# Ioffe–Regel conductivity: counting the valleys

The Ioffe–Regel conductivity is the value that the Drude formula takes when the Fermi wave number $k_F$ and the mean free path $\ell$ satisfy $k_F\ell=1$. For a conductor with several valleys, the attempt (W1)–(W4) below is **wrong**: it omits the valley degeneracy when it relates $k_F$ to the electron density.

## Comments on the premises

**Beside "parabolic band".** The electrons are independent and move in $d=3$ or $d=2$ dimensions. They occupy $g$ equivalent valleys, that is, $g$ band minima with the same energy and the same isotropic mass $m$. In each valley the energy is $E=\hbar^2k^2/2m$, with the wave vector measured from that valley's own minimum. The spin factor 2 is written separately and is not part of $g$. A single spin-degenerate band has $g=1$.

**Beside "density".** The density $n$ is summed over spin and valleys. Formulas written for general $d$ use $n$ and the conductivity $\sigma$; in two dimensions these stand for the sheet density $n_s$ and the sheet conductance $G$. The electron charge is $-e$, and $h=2\pi\hbar$. The temperature is zero, so every valley is filled up to the same wave number $k_F$, with Fermi energy $E_F=\hbar^2k_F^2/2m$ and Fermi velocity $v_F=\hbar k_F/m$.

**Beside "mean free path".** Disorder enters through one relaxation time $\tau$, the same in all valleys. Scattering is elastic and isotropic, so $\tau$ is both the time between collisions and the momentum relaxation time, and $\ell=v_F\tau$. The current is calculated semiclassically, to first order in the field, without interference between collisions.

**Beside "$k_F\ell=1$".** A wave whose intensity decays over the length $\ell$ has the amplitude $\psi(x)=\exp(ik_Fx-x/2\ell)$ for $x\ge0$. Its spectrum of wave numbers is

$$\left|\int_0^\infty\psi(x)\exp(-ikx)\,\mathrm{d}x\right|^2=\frac{1}{(k-k_F)^2+1/(4\ell^2)}.\tag{1}$$

This falls to half its peak at $|k-k_F|=1/(2\ell)$, so its full width is $1/\ell$. At $k_F\ell=1$ the spread of the wave number equals the wave number itself. We adopt this point, by convention, as the limit of extended transport and mark Drude values taken there with the subscript IR. The $k_F$ in the criterion is thus the wave number of an electron at the Fermi level, measured within its own valley.

## The wrong attempt

**Wrong from its first line.** The conductor has $g>1$ valleys and a known density. The attempt puts two electrons into each orbital state of a Fermi sphere, or of a Fermi disc in two dimensions, and identifies the resulting radius $k_0$ with the Fermi wave number:

$$k_F\overset{\text{wrong}}{=}k_0,\qquad k_0=\begin{cases}(3\pi^2n)^{1/3},&d=3,\\ (2\pi n_s)^{1/2},&d=2.\end{cases}\tag{W1}$$

It then takes the Drude formula and removes the relaxation time with $\tau=m\ell/\hbar k_F$:

$$\sigma=\frac{ne^2\tau}{m}=\frac{ne^2\ell}{\hbar k_F}.\tag{W2}$$

Setting $\ell=1/k_F$ gives

$$\sigma=\frac{ne^2}{\hbar k_F^2}.\tag{W3}$$

Finally it inserts (W1), in the form $n=k_0^3/3\pi^2$ or $n_s=k_0^2/2\pi$, and arrives at

$$\sigma_W=\frac{e^2k_0}{3\pi^2\hbar},\qquad G_W=\frac{e^2}{h}\qquad\text{(wrong for }g>1\text{)}.\tag{W4}$$

**Beside (W4), in numbers.** For a model conductor with an assumed valley number $g$ = 2 and an assumed density of 2 × 10²⁰ cm⁻³, the attempt gives $\sigma_W$ = 149 S/cm. For a two-valley sheet of any density it gives $G_W$ = 3.87 × 10⁻⁵ S. Both answers are wrong. A check of units cannot reveal this, because the missing quantity $g$ is a pure number.

## The symptom

**Beside (W4): the valleys fail to add.** The total current is the sum of the currents in the valleys. Each valley is by itself a single-band conductor with density $n/g$, and all valleys share the same $k_F$ and $\ell$. When the whole conductor is at $k_F\ell=1$, so is each valley. Any correct expression for the limiting conductivity must therefore obey

$$\sigma_{\mathrm{IR}}(n,g)=g\,\sigma_{\mathrm{IR}}(n/g,\,1).\tag{2}$$

Suppose that (W4) held for every $g$. In three dimensions $\sigma_W$ is proportional to $n^{1/3}$, so the right side of (2) would be

$$g\,\sigma_W(n/g)=g^{2/3}\,\sigma_W(n),$$

while the left side would be $\sigma_W(n)$. For the two-valley model, the same electrons would have a conductivity of 149 S/cm when treated together and 236 S/cm when treated valley by valley. In two dimensions the contradiction reads $e^2/h=g\,e^2/h$: several channels in parallel, each conducting $e^2/h$, would together conduct no more than one. This failure to add gives the attempt away, and it needs no measurement.

**Beside (W2): the Einstein relation disagrees.** For a degenerate electron gas, $\sigma=e^2\nu D$, where $\nu$ is the density of states at the Fermi level and $D=v_F\ell/d$ is the diffusion coefficient. At $k_F\ell=1$,

$$D=\frac{\hbar}{d\,m}.$$

The density of states of $g$ valleys, derived in (5) below, is $gmk_F/\pi^2\hbar^2$ in three dimensions and $gm/\pi\hbar^2$ in two. With the attempt's own value $k_F=k_0$, this route gives

$$e^2\nu D=\begin{cases}g\,e^2k_0/(3\pi^2\hbar),&d=3,\\ g\,e^2/h,&d=2.\end{cases}\tag{3}$$

Both lines are $g$ times (W4). The Drude and Einstein forms are equal under the stated premises, as (7) shows. A mismatch by the factor $g$ in both dimensions therefore means that the density and the density of states have been counted with different numbers of valleys.

## The faulty line

**Beside (W1): count the electrons back.** Filling one valley to the radius $k_0$ uses up all $n$ electrons per unit volume. Filling every valley to that radius, as a common Fermi level demands, takes $gn$ electrons. Line (W1) thus describes a conductor with $g$ times the stated density, while (W2) uses the stated density itself. The fault is in (W1); lines (W2) and (W3) hold for any $g$.

**Beside (W1): what the attempt has calculated.** The electrons are shared among $g$ spheres or discs, each with the fraction $1/g$ of the volume or area, so the true radius is $k_F=g^{-1/d}k_0$. Since $\ell=v_F\tau$, the Ioffe–Regel product is

$$k_F\ell=\frac{\hbar k_F^2\tau}{m}.$$

The attempt sets this to 1 with $k_0$ in place of $k_F$, and so selects the relaxation time $\tau_W=m/\hbar k_0^2$. At that relaxation time the true product is

$$k_F\ell=\frac{k_F^2}{k_0^2}=g^{-2/d}.$$

Line (W4) is therefore the Drude value at a point where $k_F\ell<1$, beyond the limit that was sought. The wrong radius enters twice, once as the wave number and once through the velocity in $\ell$, which explains the 2 in the exponent.

## The mended derivation

**Beside the state count.** In a periodic box of side $L$, each allowed wave vector occupies the volume $(2\pi/L)^d$ of wave-vector space. Each carries two spin states, and there are $g$ filled spheres or discs. Dividing the number of electrons by $L^d$ gives

$$n=\frac{2g}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}=\frac{g\,k_F^3}{3\pi^2},\qquad n_s=\frac{2g}{(2\pi)^2}\,\pi k_F^2=\frac{g\,k_F^2}{2\pi}.\tag{4}$$

The replacement for (W1) is $k_F=(3\pi^2n/g)^{1/3}$ in three dimensions and $k_F=(2\pi n_s/g)^{1/2}$ in two. The density that fixes $k_F$ is the density per valley.

**Beside the density of states.** By (4), $n$ is proportional to $k_F^d$ and hence to $E_F^{d/2}$. Differentiation gives

$$\nu=\frac{\partial n}{\partial E_F}=\frac{d}{2}\,\frac{n}{E_F}=\begin{cases}gmk_F/(\pi^2\hbar^2),&d=3,\\ gm/(\pi\hbar^2),&d=2.\end{cases}\tag{5}$$

In two dimensions neither $\nu$ nor the limiting value of $D$ contains the density. The second line of (3) thus bypasses (W1) and is already correct. The first line of (3) still contains $k_0$ and is not.

**Beside the Drude formula: why it shows no $g$.** Let a weak uniform field $\mathcal{E}$ point along $x$, and let $f_0$ be the equilibrium occupation. The steady Boltzmann equation in the relaxation-time form gives the change of occupation

$$\delta f=e\mathcal{E}\tau v_x\,\frac{\partial f_0}{\partial E}.$$

The current density is the sum of $-ev_x\,\delta f$ over wave vectors, spin and valleys, per unit volume. Dividing it by $\mathcal{E}$ gives

$$\sigma=2g\,e^2\tau\int\frac{\mathrm{d}^dk}{(2\pi)^d}\,v_x^2\left(-\frac{\partial f_0}{\partial E}\right).\tag{6}$$

At zero temperature $-\partial f_0/\partial E=\delta(E-E_F)$, which confines the integral to the Fermi surface. By isotropy the average of $v_x^2$ there is $v_F^2/d$. The remaining integral, together with the factor $2g$, is $\nu$. With (5) and $E_F=mv_F^2/2$,

$$\sigma=e^2\nu\,\frac{v_F^2\tau}{d}=e^2\nu D=\frac{ne^2\tau}{m}.\tag{7}$$

This proves the Einstein form and (W2) together. The valley number is absent from the last expression because it has been absorbed into $n$. It reappears as soon as $n$ is expressed through $k_F$.

**Beside the elimination of the density.** Inserting (4) into $\sigma=ne^2\ell/\hbar k_F$ gives

$$\sigma=\frac{g\,e^2k_F}{3\pi^2\hbar}\,(k_F\ell),\qquad G=\frac{g\,e^2}{2\pi\hbar}\,(k_F\ell)=g\,\frac{e^2}{h}\,(k_F\ell).\tag{8}$$

The mass has cancelled between $\tau/m$ and $\ell=\hbar k_F\tau/m$. In the sheet conductance, the $2\pi$ of the state count turns $\hbar$ into $h$. The spin factor 2 is already included, having cancelled against the angular average $1/2$, so no further factor 2 multiplies $e^2/h$.

**Beside the result.** Setting $k_F\ell=1$ in (8) gives

$$\boxed{\;\sigma_{\mathrm{IR}}=\frac{g\,e^2k_F}{3\pi^2\hbar}=g^{2/3}\,\frac{e^2\,(3\pi^2n)^{1/3}}{3\pi^2\hbar},\qquad G_{\mathrm{IR}}=g\,\frac{e^2}{h}\;}\tag{9}$$

For a single spin-degenerate parabolic band, $g=1$, this becomes

$$\sigma_{\mathrm{IR}}=\frac{e^2k_F}{3\pi^2\hbar},\qquad G_{\mathrm{IR}}=\frac{e^2}{h}.\tag{10}$$

The premises are those stated at the start: independent electrons at zero temperature, equivalent isotropic parabolic valleys, one relaxation time, and semiclassical linear response evaluated at $k_F\ell=1$.

**Beside (9): the symptom is gone.** In three dimensions $g\,(n/g)^{1/3}=g^{2/3}n^{1/3}$, and in two dimensions $g$ channels give $g\,e^2/h$, so (2) is satisfied in both. With the true $k_F$ in place of $k_0$, the Einstein values (3) coincide with (9).

**Beside (9): the error factor.** Dividing (W4) by (9) at the same total density gives

$$\frac{\sigma_W}{\sigma_{\mathrm{IR}}}=g^{-2/3},\qquad\frac{G_W}{G_{\mathrm{IR}}}=\frac1g.\tag{11}$$

In three dimensions the $g$ parallel valleys raise the conductivity by the factor $g$, and their smaller radius lowers it by $g^{-1/3}$. In two dimensions the radius drops out and the full factor $g$ remains. The ratios depend on neither the density nor the mass. A convention $k_F\ell=C$ with another constant $C$ would multiply both the right and the wrong values by $C$ and leave (11) unchanged.

**Beside (9): two incomplete repairs.** In three dimensions, keeping the prefactor $g$ but taking $k_F$ from (W1) gives the first line of (3), which is too large by $g^{1/3}$. Taking the true $k_F$ but using the single-band form (10) gives the conductivity of one valley, which is too small by the factor $g$. For the two-valley model these two procedures give 297 S/cm and 118 S/cm, against the correct 236 S/cm. In three dimensions the valley number has to enter both the radius and the sum over valleys.

**Beside (9): the four procedures compared.** The plot shows the three-dimensional result (9), the attempt (W4) and the two incomplete repairs at the fixed total density of 2 × 10²⁰ cm⁻³, with $g$ drawn as a continuous variable although only whole numbers describe a conductor. All four agree at $g=1$, but the correct value then rises as $g^{2/3}$ while the attempt stays at 149 S/cm. Counting the valleys only in the sum overshoots, and counting them only in the radius falls even further below (9) than the attempt does.

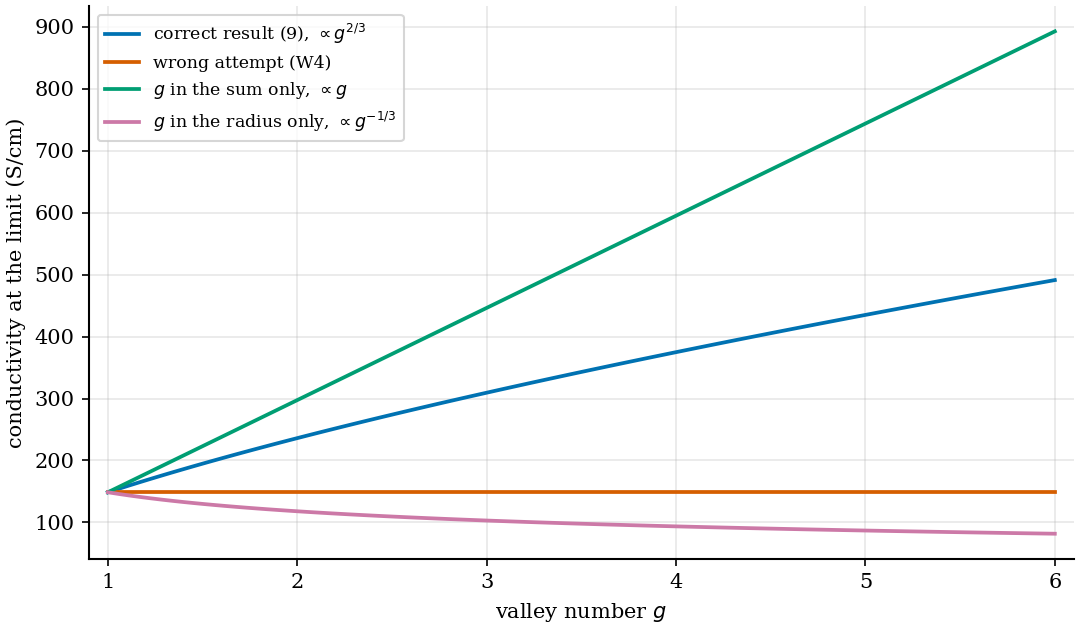

**Beside (9): the same limit as a time and a mobility.** Since $k_F\ell=2E_F\tau/\hbar$, the relaxation time and the mobility $\mu=e\tau/m$ at the limit are

$$\tau_{\mathrm{IR}}=\frac{\hbar}{2E_F},\qquad\mu_{\mathrm{IR}}=\frac{e}{\hbar k_F^2}.\tag{12}$$

The attempt overestimates $E_F$ by $g^{2/d}$ and underestimates both of these quantities by the same factor.

## The size of the error in a thin oxide film

**Beside "amorphous In₂O₃".** An amorphous In₂O₃ film of thickness $t$ = 5 nm is represented here by a model oxide film with an assumed valley number $g$ = 1 and an assumed mass of 0.3 free-electron masses. Two comparison models have assumed valley numbers $g$ = 2 and $g$ = 6 and are otherwise identical. Each model is taken at two assumed densities: a dilute film with 4 × 10¹⁸ cm⁻³ and a dense film with 2 × 10²⁰ cm⁻³. All the results below belong to these models, and none establishes the valley number or any other property of In₂O₃.

**Beside "two dimensions".** Assume hard walls at the two faces of the film. The transverse motion then has the levels $E_j=\hbar^2\pi^2j^2/2mt^2$, with $j=1,2,\dots$, and the lowest two are separated by

$$\Delta=\frac{3\hbar^2\pi^2}{2mt^2},$$

which is 150 meV in all three models. The valleys stay equivalent because they share one isotropic mass. The width $1/\ell$ found from (1) corresponds to the energy width $\hbar v_F/\ell=\hbar/\tau$.

We treat the film as a sheet when the second subband lies more than this width above the Fermi level, $E_F+\hbar/\tau<\Delta$, with $E_F$ measured from the bottom of the first subband. At the limit, (12) gives $\hbar/\tau=2E_F$, and the condition becomes $3E_F<\Delta$. Equivalently,

$$k_Ft<\pi,\qquad\text{or}\qquad n_s<\frac{g\pi}{2t^2}.\tag{13}$$

For one valley the bound is 6.28 × 10¹² cm⁻², and it grows in proportion to $g$. The dilute film has $n_s=nt$ = 2.00 × 10¹² cm⁻² and meets (13) in all three models. The dense film has 1.00 × 10¹⁴ cm⁻² and meets it in none.

**Beside the dilute film.** The two-dimensional forms of (4), (9) and (12) give the following values. The attempt returns the first row for every $g$. The shortfall is $1-G_W/G_{\mathrm{IR}}$.

| $g$ | $k_F$ (nm⁻¹) | $E_F$ (meV) | $\mu_{\mathrm{IR}}$ (cm²/(V s)) | $G_{\mathrm{IR}}$ (S) | Shortfall (%) |
|---|---|---|---|---|---|
| 1 | 0.354 | 16.0 | 121 | 3.87 × 10⁻⁵ | 0 |
| 2 | 0.251 | 7.98 | 242 | 7.75 × 10⁻⁵ | 50 |
| 6 | 0.145 | 2.66 | 725 | 2.32 × 10⁻⁴ | 83.3 |

**Beside the dense film.** As a further premise, the dense film is treated as a slab of three-dimensional material, with the walls left out of both the state count and the scattering. Its mean free path at the limit, $\ell=1/k_F$, is shorter than the thickness in all three models. By (9) its sheet conductance is

$$\sigma_{\mathrm{IR}}\,t=\frac{2g\,k_Ft}{3\pi}\,\frac{e^2}{h}.\tag{14}$$

Unlike the value $g\,e^2/h$ for one subband, this depends on thickness and density. The attempt again returns the first row for every $g$, and the shortfall is $1-\sigma_W/\sigma_{\mathrm{IR}}$.

| $g$ | $k_F$ (nm⁻¹) | $\ell$ (nm) | $\sigma_{\mathrm{IR}}$ (S/cm) | $\sigma_{\mathrm{IR}}t$ in units of $e^2/h$ | Shortfall (%) |
|---|---|---|---|---|---|
| 1 | 1.81 | 0.553 | 149 | 1.92 | 0 |
| 2 | 1.44 | 0.696 | 236 | 3.05 | 37.0 |
| 6 | 0.996 | 1.00 | 491 | 6.34 | 69.7 |

**Beside the zeros in the tables.** In the single-valley model of the oxide film the error vanishes, because (W1) and (4) coincide at $g=1$. Its limiting values are those of (10): 3.87 × 10⁻⁵ S for the dilute sheet and 149 S/cm for the dense slab. Agreement in this model therefore cannot test whether the valleys were counted. Carried over to a two-valley film of the same thickness and density, the same steps give a sheet value that is 50 % too low and a slab value that is 37.0 % too low.

**Beside a conductance reading.** Take a made-up reading of $G$ = 5 × 10⁻⁵ S on the dilute film, which corresponds to a mobility $G/en_s$ of 156 cm²/(V s). Solving (8) for the Ioffe–Regel product gives

$$k_F\ell=\frac{G}{g\,e^2/h}.$$

The attempt omits $g$, finds $k_F\ell$ = 1.29 in every model, and places the film on the extended side of the limit. For the single-valley model this is correct. For two valleys the Drude value of the product is 0.645, and for six it is 0.215, so both comparison films lie beyond the limit. In a sheet with $g>1$ valleys, the omission puts every reading between $e^2/h$ and $g\,e^2/h$ on the wrong side of the Ioffe–Regel limit.